\section*{Amorphous overlayer left by crystallisation during deposition}

\subsection*{The film and the model}

A silicon film of total thickness $d=300$ nm is deposited from silane at $580\,^\circ$C in two steps. The first step lays down $d_1=150$ nm at an assumed rate $R_1=0.025$ nm/s. The second adds $d_2=d-d_1=150$ nm at an assumed rate $R_2=0.1$ nm/s. The finished film has a mixed structure: crystalline below, amorphous on top. Two numbers are wanted: the thickness of the amorphous overlayer when deposition ends, and the further time at the same temperature that would crystallise it.

The model rests on these premises.
\begin{itemize}
\item Time $t$ runs from the start of deposition, and heights are measured from the substrate. There is no pause between the steps.
\item Silicon arrives amorphous, whatever the structure of the surface beneath it. Crystallisation leaves the thickness unchanged.
\item A flat crystalline front starts at the substrate after an assumed delay $t_0=2000$ s. No crystals start elsewhere.
\item While amorphous silicon lies above it, the front climbs at an assumed speed $v=0.05$ nm/s.
\item The temperature is the same throughout, during and after deposition. Both $v$ and $t_0$ are taken to be independent of the deposition rate.
\end{itemize}
The numerical results below are therefore those of a model film. Write $h(t)$ for the film thickness, $c(t)$ for the crystalline thickness and $a=h-c$ for the amorphous overlayer.

The steps last
\begin{equation}
t_1=\frac{d_1}{R_1}=6000\ \mathrm{s},\qquad
t_2=\frac{d_2}{R_2}=1500\ \mathrm{s}.
\end{equation}

\subsection*{A wrong attempt}

\textbf{The argument in this section is wrong, and so is its answer.}

The front starts at $t_0$ and climbs at $v$, so its height is
\begin{equation}
c(t)=v\,(t-t_0),\qquad t\ge t_0 .
\label{eq:free}
\end{equation}
A film grown at rate $R$ reaches thickness $d$ at time $d/R$. Subtracting the front height from the thickness gives
\begin{equation}
a=d-v\left(\frac{d}{R}-t_0\right)=d\left(1-\frac{v}{R}\right)+v\,t_0 .
\label{eq:formula}
\end{equation}
Apply this to the first step, with $d_1$ and $R_1$ in place of $d$ and $R$:
\begin{equation}
a_1=d_1\left(1-\frac{v}{R_1}\right)+v\,t_0=-50\ \mathrm{nm}.
\label{eq:wrongstep}
\end{equation}
The minus sign is read as a head start of the front, which the second step must first use up. During the second step the surface rises at $R_2$ and the front at $v$, so the overlayer changes by
\begin{equation}
(R_2-v)\,t_2=d_2\left(1-\frac{v}{R_2}\right)=75\ \mathrm{nm}.
\label{eq:gain}
\end{equation}
The sum of the two contributions is
\begin{equation}
a_{\mathrm{wrong}}=a_1+d_2\left(1-\frac{v}{R_2}\right)=25\ \mathrm{nm},
\end{equation}
and the front would need a further
\begin{equation}
\frac{a_{\mathrm{wrong}}}{v}=500\ \mathrm{s}
\end{equation}
to finish the film. \textbf{This is the wrong answer.}

\subsection*{The symptom}

The final overlayer is positive and thinner than the film, so the last line raises no alarm. The intermediate result does. At the end of the first step, equation~\eqref{eq:free} puts the front at
\begin{equation}
v\,(t_1-t_0)=200\ \mathrm{nm},
\end{equation}
while the film is $150$ nm thick. The crystal would contain silicon that has not yet been deposited.

The total time shows the same fault. Adding the wrong finishing time to the deposition time gives
\begin{equation}
t_1+t_2+\frac{a_{\mathrm{wrong}}}{v}=t_0+\frac{d}{v}=8000\ \mathrm{s}.
\end{equation}
Both deposition rates have cancelled. This is the time of a front that climbs through $d$ without ever waiting for material, whereas here the front reached the surface during the slow step.

\subsection*{The faulty line}

The fault enters with equation~\eqref{eq:wrongstep}. It uses equation~\eqref{eq:formula}, and through it the free front of equation~\eqref{eq:free}, up to the end of a step in which $v>R_1$. A free front needs amorphous silicon above it, which means
\begin{equation}
v\,(t-t_0)\le R_1t .
\end{equation}
This condition fails before $t_1$. Equation~\eqref{eq:gain} is sound: it gives the change of the overlayer during the second step. What it was added to is wrong, because a negative overlayer is not a state of the film and cannot be carried forward as a head start.

\subsection*{The mended derivation}

\paragraph{One deposition rate.}
Let the film grow at a constant rate $R$. Before $t_0$ it is amorphous throughout. From $t_0$ on, as long as the front has not reached the surface,
\begin{equation}
a(t)=Rt-v\,(t-t_0)=R\,t_0+(R-v)(t-t_0).
\label{eq:gap}
\end{equation}
The overlayer starts at $R\,t_0$ and then changes at the rate $R-v$. Three cases follow.

\emph{Front slower than the surface, $v<R$.} Both terms on the right of equation~\eqref{eq:gap} are non-negative, and the first is positive. The front never reaches the surface. For $d/R>t_0$, setting $t=d/R$ gives the overlayer at the end of deposition,
\begin{equation}
a=d\left(1-\frac{v}{R}\right)+v\,t_0\qquad (v<R).
\label{eq:valid}
\end{equation}
When deposition stops, the front continues at $v$ through this thickness. The further time is
\begin{equation}
\frac{a}{v}=\frac{d}{v}+t_0-\frac{d}{R}\qquad (v<R).
\label{eq:finish}
\end{equation}

\emph{Equal speeds, $v=R$.} The overlayer keeps the thickness $R\,t_0$.

\emph{Front faster than the surface, $v>R$.} The overlayer shrinks and vanishes at the time $t_c$ and film thickness $d_c$ given by
\begin{equation}
t_c=\frac{v\,t_0}{v-R},\qquad d_c=R\,t_c=\frac{R\,v\,t_0}{v-R}.
\label{eq:catch}
\end{equation}
From then on the front is limited by supply. If a gap opened, it would close again at the rate $v-R$, so the overlayer stays at zero. The front follows the surface at speed $R$, not $v$.

All three cases are contained in
\begin{equation}
a=\max\left[0,\;d\left(1-\frac{v}{R}\right)+v\,t_0\right],\qquad \frac{d}{R}\ge t_0 .
\label{eq:max}
\end{equation}
For $v>R$ the unrestricted formula thus remains correct up to $d=d_c$ and fails beyond it.

Two single-rate runs of the full $300$ nm show the difference. At $R_2$ the front is slower than the surface. Equation~\eqref{eq:valid} gives an overlayer of $250$ nm, and equation~\eqref{eq:finish} a finishing time of $5000$ s. At $R_1$ the front is faster. The unrestricted formula returns $-200$ nm, while equation~\eqref{eq:max} gives zero: the film is crystalline up to its surface when deposition ends.

\paragraph{The two-step film.}
In the first step $v>R_1$, so the catch-up point must be found before anything else. Equation~\eqref{eq:catch} with $R=R_1$ gives
\begin{equation}
t_c=4000\ \mathrm{s},\qquad d_c=100\ \mathrm{nm}.
\end{equation}
Since $d_c<d_1$, the front reaches the surface within the first step and then follows it. At $t_1$ the film is crystalline throughout:
\begin{equation}
c(t_1)=d_1,\qquad a(t_1)=0 .
\end{equation}
In the second step $R_2>v$, and the surface draws away from the front. For $t_1\le t\le t_1+t_2$,
\begin{equation}
a(t)=(R_2-v)(t-t_1).
\end{equation}
At the end of deposition the overlayer is
\begin{equation}
a_{\mathrm{right}}=d_2\left(1-\frac{v}{R_2}\right)=75\ \mathrm{nm}.
\label{eq:right}
\end{equation}
The delay $t_0$ has dropped out, because the front made up for its late start during the first step. Finishing the crystallisation at the same temperature takes a further
\begin{equation}
\frac{a_{\mathrm{right}}}{v}=\frac{d_2}{v}-\frac{d_2}{R_2}=1500\ \mathrm{s}.
\end{equation}

\subsection*{The size of the error}

The wrong attempt carries the impossible lead of the front into the second step. The overlayer is therefore understated by
\begin{equation}
\Delta a=a_{\mathrm{right}}-a_{\mathrm{wrong}}
=v\,(t_1-t_0)-d_1
=(v-R_1)(t_1-t_c)
=50\ \mathrm{nm}.
\label{eq:error}
\end{equation}
The third form shows where the error comes from. Between $t_c$ and $t_1$ the real front moves at $R_1$, while the imagined one moves at $v$ and gains $v-R_1$ on it in each unit of time. The finishing time is understated by
\begin{equation}
\frac{\Delta a}{v}=1000\ \mathrm{s}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Right \\
\hline
Overlayer after step 1 (nm) & $-50$ & $0$ \\
Overlayer after step 2 (nm) & $25$ & $75$ \\
Further time to finish (s) & $500$ & $1500$ \\
Total time from start of deposition (s) & $8000$ & $9000$ \\
\hline
\end{tabular}
\end{center}

The right overlayer is $3.0$ times the wrong one. If the film were held at temperature for the wrong finishing time and then cooled, with the front stopping on cooling, the top $50$ nm would still be amorphous. This remainder equals $\Delta a$, since the front covers exactly $a_{\mathrm{wrong}}$ in the time allowed.

The real and the free front part at $t_c=4000$ s, where the real one meets the film surface. The heights of the surface and of both fronts are plotted against time for the two-step film, with $d_1=150$ nm, $d_2=150$ nm, $R_1=0.025$ nm/s, $R_2=0.1$ nm/s, $v=0.05$ nm/s and $t_0=2000$ s; the free front of equation~\eqref{eq:free} is stopped at $d$. At the end of deposition the real front lies $75$ nm below the surface, the free one only $25$ nm.

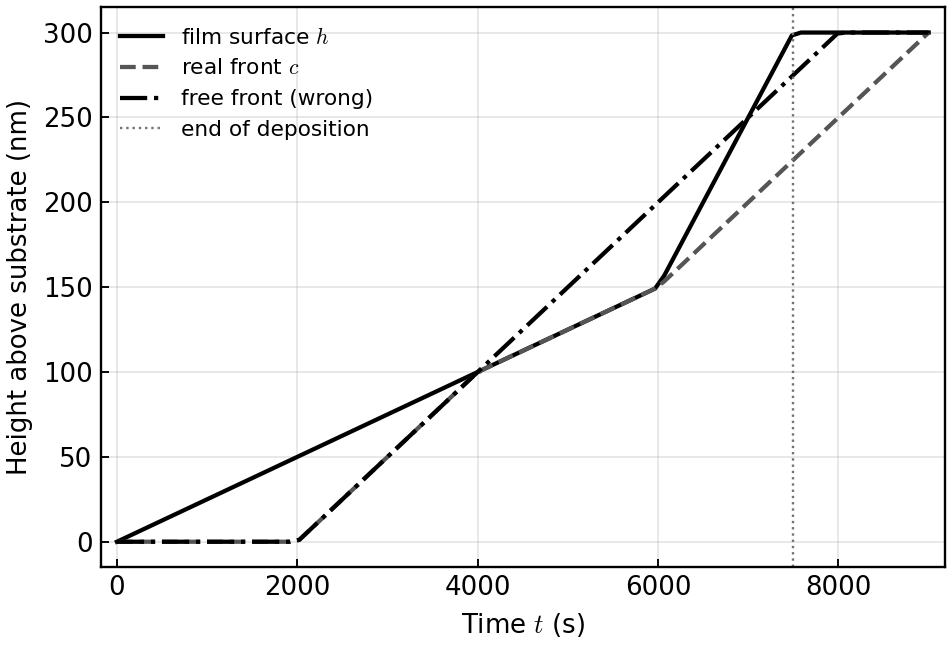

For a deposition in several steps, the calculation proceeds step by step. Once the front has started, let a step of rate $R$ and duration $\Delta t$ begin with an overlayer $a_{\mathrm{in}}\ge 0$. It ends with
\begin{equation}
a_{\mathrm{out}}=\max\left[0,\;a_{\mathrm{in}}+(R-v)\,\Delta t\right].
\end{equation}
The maximum must be taken at the end of each step, before the next one begins. Taken once at the end of the whole deposition, it would leave the wrong answer above unchanged, because $a_{\mathrm{wrong}}$ is positive.